# Acid quantum yield from the exposure rate constant

A dose series gives the rate constant $C$ at which an acid generator is converted, per unit of fluence. The acid quantum yield counts acids per absorbed photon. The two are linked by the absorption coefficient of the film and the photon energy:

$$\boxed{\;\varphi_0=\frac{C\,P_0\,h\nu}{\alpha}\;}$$

Here $\varphi_0$ is the yield in the limit of zero dose. This page derives the relation, extends it to finite dose, and shows which $C$ belongs in it when the acid is measured as an average over the film.

## Symbols and conventions

| Symbol | Meaning | Dimension |
|---|---|---|
| $E$ | local fluence: radiant energy per unit area arriving at the depth considered | energy/area |
| $E_\mathrm{s}$ | fluence just inside the top surface of the film | energy/area |
| $\alpha$ | Napierian absorption coefficient of the whole resist | 1/length |
| $P_0$ | number density of acid generator before exposure | 1/volume |
| $n_\mathrm{a}$ | number density of acid | 1/volume |
| $n_\gamma$ | number density of absorbed photons | 1/volume |
| $C$ | exposure rate constant with respect to local fluence | area/energy |
| $h\nu$ | photon energy, equal to $hc/\lambda$ | energy |

"Napierian" means that the fluence falls as $e^{-\alpha z}$. A decadic coefficient $\alpha_{10}$, defined by a fall as $10^{-\alpha_{10}z}$, must first be converted by $\alpha=\alpha_{10}\ln 10$.

## Premises

1. The light is monochromatic, enters at normal incidence and travels in the $+z$ direction alone. Exposure is laterally uniform, and there is no reflected wave inside the film.
2. Attenuation is due to absorption, and $\alpha$ is independent of depth and dose.
3. In a small step of fluence, the number of generators converted is proportional to the number still intact. The factor of proportionality is the constant $C$.
4. Each converted generator yields one acid. There is no acid before exposure, and none is lost before it is counted.
5. Secondary electrons may cross the boundary of a volume element. The number of acids caused inside the element by photons absorbed outside it equals the number caused outside by photons absorbed inside it.

Premise 5 allows the acids found in a volume element to be divided by the photons absorbed in that same element.

## Step 1: absorbed photons per volume

Take a slab of area $A$ between depths $z$ and $z+dz$. The energy that enters is $A\,E(z)$, and the energy that leaves is $A\,E(z+dz)$. By premises 1 and 2 the difference is absorbed, so the absorbed energy per volume is

$$\frac{A\,[E(z)-E(z+dz)]}{A\,dz}\;\longrightarrow\;-\frac{dE}{dz}.$$

With $E(z)=E_\mathrm{s}e^{-\alpha z}$ this derivative is

$$-\frac{dE}{dz}=\alpha E_\mathrm{s}e^{-\alpha z}=\alpha E(z).$$

Each absorbed photon delivers the energy $h\nu$. Division by $h\nu$ gives

$$n_\gamma=\frac{\alpha E}{h\nu}. \tag{1}$$

## Step 2: acid per volume

Let $P(E)$ be the density of intact generator. Premise 3 reads

$$\frac{dP}{dE}=-C\,P,\qquad P(0)=P_0 .$$

Separating the variables and integrating from zero fluence gives $\ln(P/P_0)=-CE$, hence $P=P_0e^{-CE}$. By premise 4 the acid density equals the density of converted generator, $n_\mathrm{a}=P_0-P$:

$$n_\mathrm{a}=P_0\left(1-e^{-CE}\right). \tag{2}$$

## Step 3: acids per absorbed photon

The differential quantum yield is the number of additional acids per additional absorbed photon, $\varphi=dn_\mathrm{a}/dn_\gamma$. Since $\alpha>0$, equation (1) makes $n_\gamma$ a strictly increasing function of $E$, and the chain rule gives

$$\varphi(E)=\frac{dn_\mathrm{a}/dE}{dn_\gamma/dE}
=\frac{C P_0e^{-CE}}{\alpha/h\nu}
=\frac{C P_0\,h\nu}{\alpha}\,e^{-CE}. \tag{3}$$

The exponential is the fraction of generator still intact. At $E\to0$ it equals 1, which leaves

$$\varphi_0=\frac{C P_0\,h\nu}{\alpha}. \tag{4}$$

The dimensions confirm the arrangement of the factors: (area/energy) × (1/volume) × energy × length is a pure number.

Two consequences follow.

- **Energy per acid.** The absorbed energy spent per acid at the start of exposure is $h\nu/\varphi_0=\alpha/(CP_0)$. The photon energy cancels, so this quantity follows from $C$, $P_0$ and $\alpha$ at the exposure wavelength.
- **Yields above 1.** Premise 4 limits the acids per generator to one. It sets no such limit on the acids per photon, because one photon may lead to the conversion of several generators.

## Step 4: what a finite dose measures

An experiment at one dose gives the mean yield $\bar\varphi=n_\mathrm{a}/n_\gamma$, not $\varphi_0$. Write $x=CE$. Dividing (2) by (1) and using (4) gives

$$\bar\varphi=\varphi_0\,\frac{1-e^{-x}}{x}. \tag{5}$$

To bound the fraction, write it as an integral:

$$\frac{1-e^{-x}}{x}=\int_0^1e^{-xs}\,ds .$$

For $x>0$ and $0<s\le1$ we have $1-xs<e^{-xs}<1$. Integrating over $s$ yields

$$1-\frac{x}{2}<\frac{\bar\varphi}{\varphi_0}<1. \tag{6}$$

The mean yield therefore lies below the initial yield, by a relative amount smaller than $x/2$.

The initial yield can also be recovered from a single dose. Equation (2) gives $CE=-\ln(1-n_\mathrm{a}/P_0)$, and (1) with (4) gives $\varphi_0=CE\,P_0/n_\gamma$. Together,

$$\varphi_0=-\frac{P_0}{n_\gamma}\ln\!\left(1-\frac{n_\mathrm{a}}{P_0}\right). \tag{7}$$

## Step 5: local and film-averaged rate constants

The $C$ in (4) refers to local fluence. Suppose instead that the acid is averaged over a film of thickness $d$ and plotted against the surface fluence $E_\mathrm{s}$. The average is

$$\bar n_\mathrm{a}=\frac{1}{d}\int_0^d P_0\left[1-\exp\!\left(-C E_\mathrm{s}e^{-\alpha z}\right)\right]dz .$$

The integrand is smooth and the interval finite, so we may differentiate under the integral. At $E_\mathrm{s}=0$,

$$\left.\frac{d\bar n_\mathrm{a}}{dE_\mathrm{s}}\right|_0
=\frac{CP_0}{d}\int_0^d e^{-\alpha z}\,dz
=CP_0\,\frac{1-e^{-\alpha d}}{\alpha d}. \tag{8}$$

Define the film-averaged constant $C_\mathrm{f}$ by setting this initial slope equal to $C_\mathrm{f}P_0$. Then

$$C_\mathrm{f}=C\,\frac{1-e^{-\alpha d}}{\alpha d},\qquad
\varphi_0=\frac{C_\mathrm{f}P_0\,h\nu\,d}{1-e^{-\alpha d}}. \tag{9}$$

The second form has a direct reading: $C_\mathrm{f}P_0d$ is the initial number of acids per film area and unit of surface fluence, and $(1-e^{-\alpha d})/h\nu$ is the number of photons absorbed per film area and unit of surface fluence.

By (6) with $x=\alpha d$, $C_\mathrm{f}$ is smaller than $C$. Putting $C_\mathrm{f}$ into (4) in place of $C$ thus underestimates the yield by the factor $(1-e^{-\alpha d})/(\alpha d)$.

## Illustration: a high-loading sulfonium resist

Consider a model resist with a high loading of sulfonium acid generator, exposed at 6.7 nm. The material parameters are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| wavelength $\lambda$ | 6.7 nm | given |
| local fluence $E$ | 20 mJ/cm² | given |
| film thickness $d$ | 40 nm | given |
| generator density $P_0$ | 4 × 10²⁰ cm⁻³ | assumed |
| local rate constant $C$ | 0.01 cm²/mJ | assumed |
| absorption coefficient $\alpha$ | 1.5 × 10⁴ cm⁻¹ | assumed |

The photon energy is $hc/\lambda=$ 185 eV. Equation (4) then gives

$\varphi_0=$ **7.91 acids per absorbed photon**.

The yield exceeds 1, so in this model an absorbed photon converts several generators on average at the start of exposure. The absorbed energy per acid is $\alpha/(CP_0)=$ 23.4 eV.

At the given fluence, $CE=$ 0.200. Equation (1) gives 1.01 × 10¹⁹ absorbed photons per cm³, and equation (2) gives 7.25 × 10¹⁹ acids per cm³. Their ratio is the mean yield, $\bar\varphi=$ 7.17, which lies below $\varphi_0$ as (6) requires. Inserting the two densities into (7) returns the initial yield, 7.91.

The mean yield falls more slowly with fluence than the differential yield, since it still counts the acids made early in the exposure. Both are plotted against the local fluence $E$, with $\varphi_0$ and the lower bound from (6), for fixed $\lambda=$ 6.7 nm, $P_0=$ 4 × 10²⁰ cm⁻³, $C=$ 0.01 cm²/mJ and $\alpha=$ 1.5 × 10⁴ cm⁻¹. The bound lies close to the mean yield at low fluence and drops away from it as the dose grows.

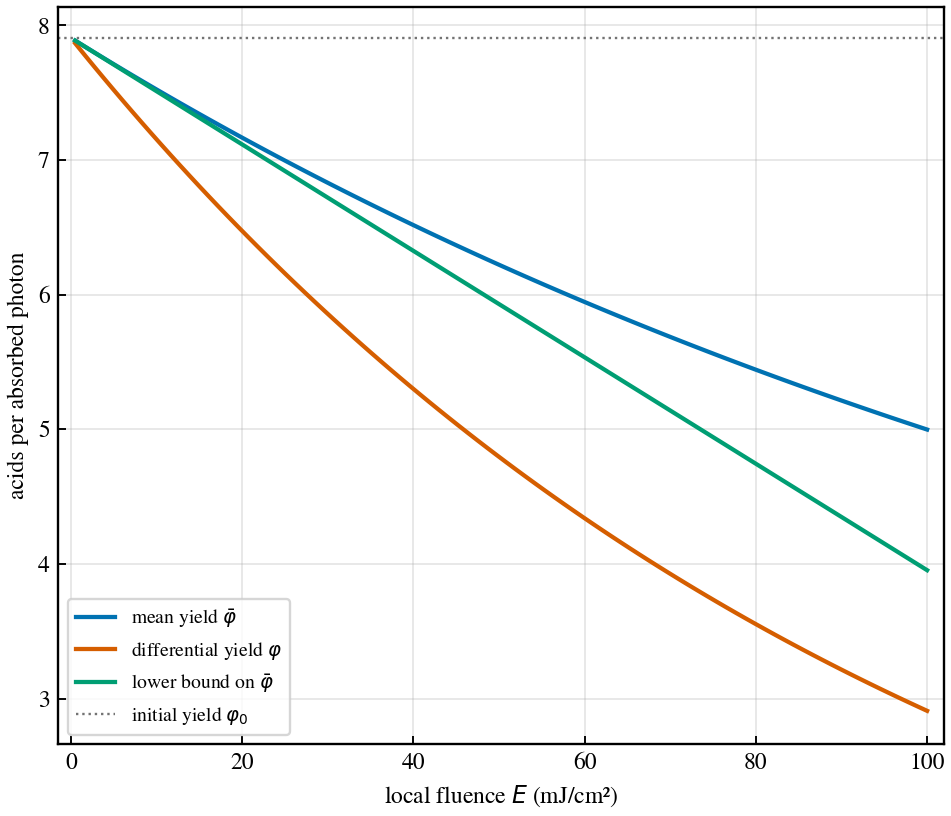

For the film as a whole, (9) gives $C_\mathrm{f}/C=$ 0.971. Using $C_\mathrm{f}$ in the local formula (4) would report a yield of 7.67 instead of 7.91.